**Nilufar:** We have one donor dose to spend, and the amorphous layer must be fully crystalline by the dotted line. I'd pack the donors into the first fifth. Growth there is about 12 times as fast as undoped, so averaged over thickness the blue profile gives $0.2\times12+0.8\times1=3.2$. Red manages only 2.6 throughout.

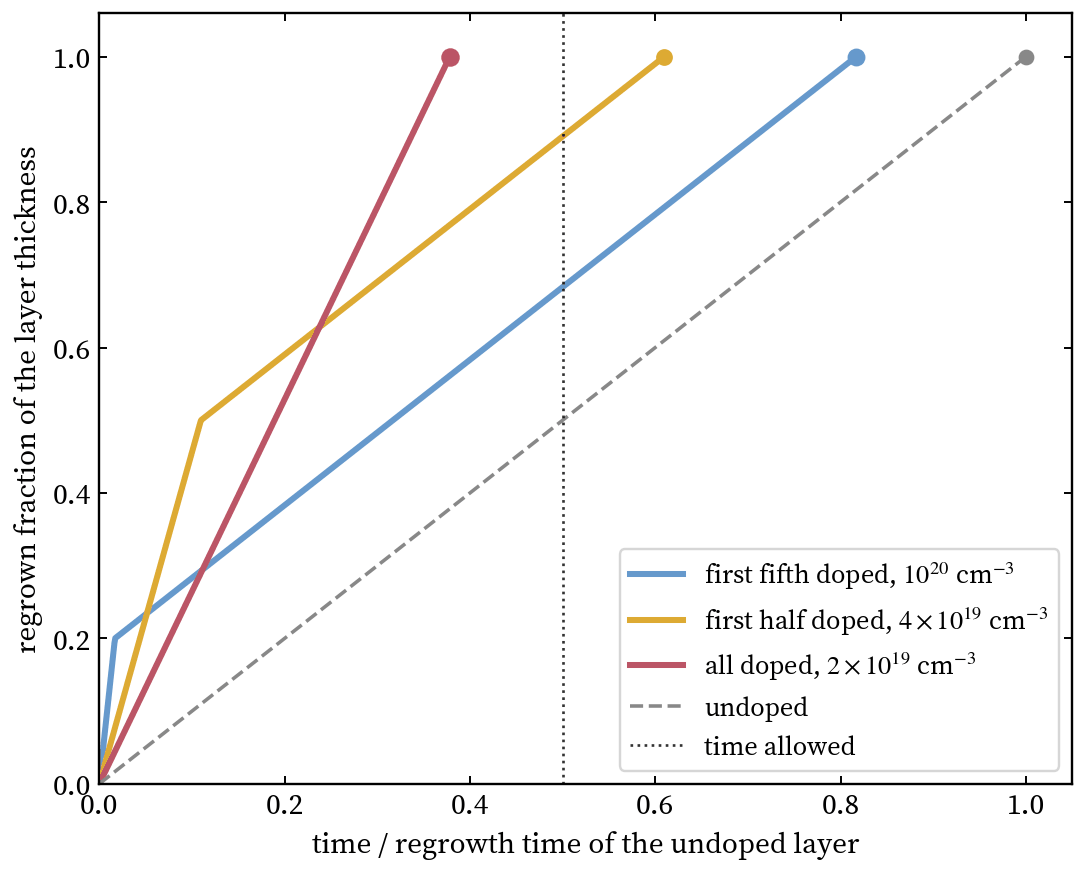

**Tomasz:** I read the figure the other way: blue is the worst of the three doped profiles. Look at it above its kink and compare its slope with the grey dashed line.

**Nilufar:** Parallel. So the last four fifths grow at the undoped speed.

**Tomasz:** And they take 0.8 of the undoped time, however heavily you dope the first fifth. The times of the slices add, so your average over thickness counts the fast slice too generously. Now see which end dots lie left of the dotted line.

**Nilufar:** Just one. That settles the profile for this dose. But suppose the process fixes us at $4\times10^{19}\ \mathrm{cm^{-3}}$. Could we dope deeper?

**Tomasz:** Yes. Yellow climbs to 0.5 in about 0.11, so its doped part grows about 4.5 times as fast as undoped. For a doped fraction $f$ we need

$$
(1-f)+\frac{f}{4.5}\le0.5,
$$

which gives $f\ge0.64$. That costs nearly 30% more dose than we have now.

**Nilufar:** And if a device needed only the first 40% of the layer crystalline, as soon as possible?

**Tomasz:** Go across at 0.4 and take the first curve you meet. It's a different profile from the one we just chose.

**Nilufar:** Would you carry these numbers over to silicon?

**Tomasz:** The adding of times, yes. The speeds, no: they're calculated for a model semiconductor at 800 K, with every donor ionized and each depth growing at the speed set by its own doping. Band bending at the doping steps is left out, so I'd measure the speed at each concentration before fixing $f$.